Question

A collimated beam of Gd ions enters H₂ gas at 10 keV and is slowed by collisions to 100 eV. The gas can be taken as cold, and the scattering as elastic and isotropic in the centre-of-mass frame. How wide is the spread of directions at the end, and why do I need neither the gas pressure nor the cross-section to work it out?

Answer

For an ion of mass M much greater than the molecular mass m, slowed from E₀ to E, the mean-square polar angle is

⟨θ²⟩ = (m/(3M)) ln(E₀/E).

Each collision costs a certain fraction of the energy and adds a certain amount of angular spread. Pressure and cross-section set how often collisions happen, but they drop out when the spread is expressed through the energy lost.

Premises and conventions

1. Each gas molecule is at rest before it is hit and acts as a structureless mass m. The ion collides with one fresh molecule at a time.
2. Collisions are elastic, and M and m do not change. No force acts on the ion between collisions.
3. In the centre-of-mass frame the scattered direction is isotropic at every energy. The total cross-section may depend on energy.
4. θ is the full angle between the ion velocity and the initial beam axis, in radians. The ratio μ = m/M is small, and x = ln(E₀/E) is held fixed as μ → 0.
5. "Slowed to E" means the moment just after the first collision that leaves the ion with energy E or less.

Step 1: one collision

Let the ion arrive with speed v along the unit vector e. The centre of mass moves with velocity Mve/(M+m), so in its frame the ion has velocity mve/(M+m). An elastic collision keeps this speed and turns the direction from e to a unit vector n. Back in the laboratory frame,

v′ = v (M e + m n)/(M+m).

Write u = e·n, the cosine of the centre-of-mass scattering angle. Isotropy makes u uniform on [−1, 1]. With D = 1 + μ² + 2μu, squaring v′ gives the energy ratio

E′/E = D/(1+μ)².

The logarithmic energy loss in the collision is therefore

w = ln(E/E′) = ln[(1+μ)²/D] ≥ 0.

The laboratory deflection ψ follows from the components of v′ along and across e:

cos ψ = (1+μu)/√D,
p ≡ sin²ψ = μ²(1−u²)/D.

Since μ < 1, cos ψ is positive.

Step 2: averages over one collision

Expanding in μ gives w = 2μ(1−u) + O(μ²) and p = μ²(1−u²) + O(μ³). For uniform u, ⟨u⟩ = 0 and ⟨u²⟩ = 1/3, so

⟨w⟩ = 2μ + O(μ²),
⟨p⟩ = (2/3)μ² + O(μ³),
⟨p⟩/⟨w⟩ = μ/3 + O(μ²).

This ratio is the spread gained per unit of logarithmic energy loss. It remains to show that the spreads add, and that stopping at a given energy, instead of after a given number of collisions, does not alter the ratio.

One inequality will be needed. Direct algebra gives

μ(1 − E′/E) − p = μ²(1−u)²(1−μ)²/[(1+μ)²D] ≥ 0.

Because w = −ln(E′/E) ≥ 1 − E′/E, every single collision satisfies p ≤ μw.

Step 3: adding the deflections

Let θᵢ be the polar angle after collision i. The spherical law of cosines gives

cos θᵢ = cos θᵢ₋₁ cos ψᵢ + sin θᵢ₋₁ sin ψᵢ cos φᵢ,

where the azimuth φᵢ is uniform and independent of all the u values and of the earlier azimuths. Fix the sequence of u values, which fixes all energies and the number N of collisions, and average over the azimuths alone. Denote this average by an overbar. The term in cos φᵢ vanishes, and since θ₀ = 0,

avg(cos θ) = cos ψ₁ cos ψ₂ … cos ψ_N, where avg( ) stands for the overbar.

Squaring the law of cosines and using avg(cos²φ) = 1/2 gives, for sᵢ = avg(sin²θᵢ),

sᵢ = sᵢ₋₁ + pᵢ − (3/2) sᵢ₋₁pᵢ.

Let S = p₁ + … + p_N. Two bounds follow.

(a) The recursion gives sᵢ ≤ p₁ + … + pᵢ. Inserting this in the product term gives S − (3/4)S² ≤ s_N ≤ S.

(b) Since cos ψ = √(1−p) ≤ exp(−p/2), the product of cosines is at most exp(−S/2). For S ≤ 1 it is also at least √(1−S) ≥ 1 − S/2 − S²/2. Hence S − S²/4 ≤ 2[1 − avg(cos θ)] ≤ S + S².

To pass from cosines to θ² itself, use (1−cos θ)² = 2(1−cos θ) − sin²θ. Bounds (a) and (b) give

avg[(1−cos θ)²] ≤ (7/4)S².

The ratio [θ² − 2(1−cos θ)]/(1−cos θ)² is non-negative and continuous for 0 < θ ≤ π, and it tends to 1/3 as θ → 0. It is therefore bounded by some constant, and

avg(θ²) = S + O(S²).

So the squared deflections add, up to a term quadratic in their sum.

Step 4: stopping at a given energy

The logarithmic losses add exactly: after N collisions the total is w₁ + … + w_N. By premise 5, N is the first number for which this sum reaches x. The last collision can overshoot x by at most the largest possible single loss, which occurs at u = −1:

w_max = 2 ln[(1+μ)/(1−μ)] = O(μ).

The inequality p ≤ μw now gives S ≤ μ(x + w_max) for every ion. Thus S is O(μ), the condition S ≤ 1 holds for small enough μ, and the O(S²) term is O(μ²).

The pairs (wᵢ, pᵢ) are independent and identically distributed, because u is uniform whatever the energy. Whether the ion has reached E by collision N depends on the losses up to that collision alone. The mean of N is finite, because half of all collisions have u < 0 and each of these contributes at least the fixed positive loss ln[(1+μ)²/(1+μ²)]. These are the conditions of Wald's identity, which gives

⟨w₁ + … + w_N⟩ = ⟨N⟩⟨w⟩ = x + r, with 0 ≤ r ≤ w_max,
⟨S⟩ = ⟨N⟩⟨p⟩.

Eliminating ⟨N⟩,

⟨S⟩ = (⟨p⟩/⟨w⟩)(x + r) = (μ/3)x + O(μ²).

Combining this with Step 3,

⟨θ²⟩ = (m/(3M)) ln(E₀/E) + O(m²/M²).

Why pressure and cross-section drop out

Gas density and total cross-section determine the distance travelled between collisions. Neither enters w, p or the rule that fixes N. Changing them, even with an energy-dependent total cross-section, stretches or compresses the path without changing the statistics of the sequence of energies and directions. The isotropic shape of the scattering does enter, through ⟨u⟩ = 0 and ⟨u²⟩ = 1/3.

Numerical illustration: Gd in H₂

Take M = 157.25 amu and m = 2.016 amu, with E₀ = 10 keV and E = 100 eV. Then

μ = m/M = 0.01282,
x = ln(E₀/E) = 4.605,
⟨θ²⟩ = μx/3 = 0.01968 rad².

The root-mean-square polar angle is 0.140 rad, or 8.04°. To leading order the mean number of collisions is x/(2μ) = 180. By symmetry about the beam axis, the angle projected on one plane containing the axis, θ cos Φ with Φ the final azimuth, has half the mean square, so its root-mean-square value is 5.68°.

How does the spread build up as the ions slow down? The plot shows the leading-order root-mean-square polar angle against the ion energy E for Gd in H₂, with E₀ fixed at 10 keV. Read from right to left, the curve rises steeply at first and then flattens, so that half of the final angle is already reached at 3.2 keV.

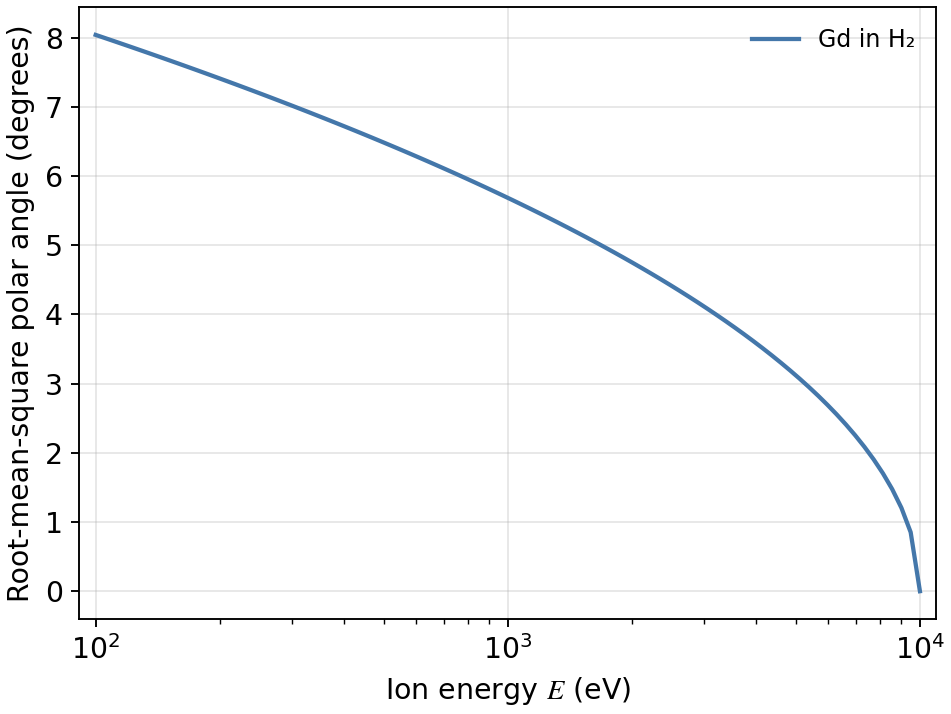

The effect of the finite mass ratio can be checked on the closely related quantity 2(1 − ⟨cos θ⟩), which has the same leading term. Choose λ > 0 such that

⟨cos ψ exp(λw)⟩ = 1.

Such a λ exists because the left side is below 1 at λ = 0 and grows continuously without bound. The product of the factors cos ψᵢ exp(λwᵢ) then has mean 1 after any fixed number of collisions. Up to collision N it is bounded by exp[λ(x + w_max)], so the optional stopping theorem gives mean 1 at collision N too. Since the total loss there lies between x and x + w_max,

exp[−λ(x + w_max)] ≤ ⟨cos θ⟩ ≤ exp(−λx).

For the masses above, λ = 0.002155, and 2(1 − ⟨cos θ⟩) lies between 0.01975 and 0.01997. The leading-order value μx/3 = 0.01968 is below this interval, and the upper end exceeds it by 1.5 percent.

Under the stated premises, the Gd beam therefore reaches 100 eV with a root-mean-square polar angle of about 8.0°, whatever the H₂ pressure.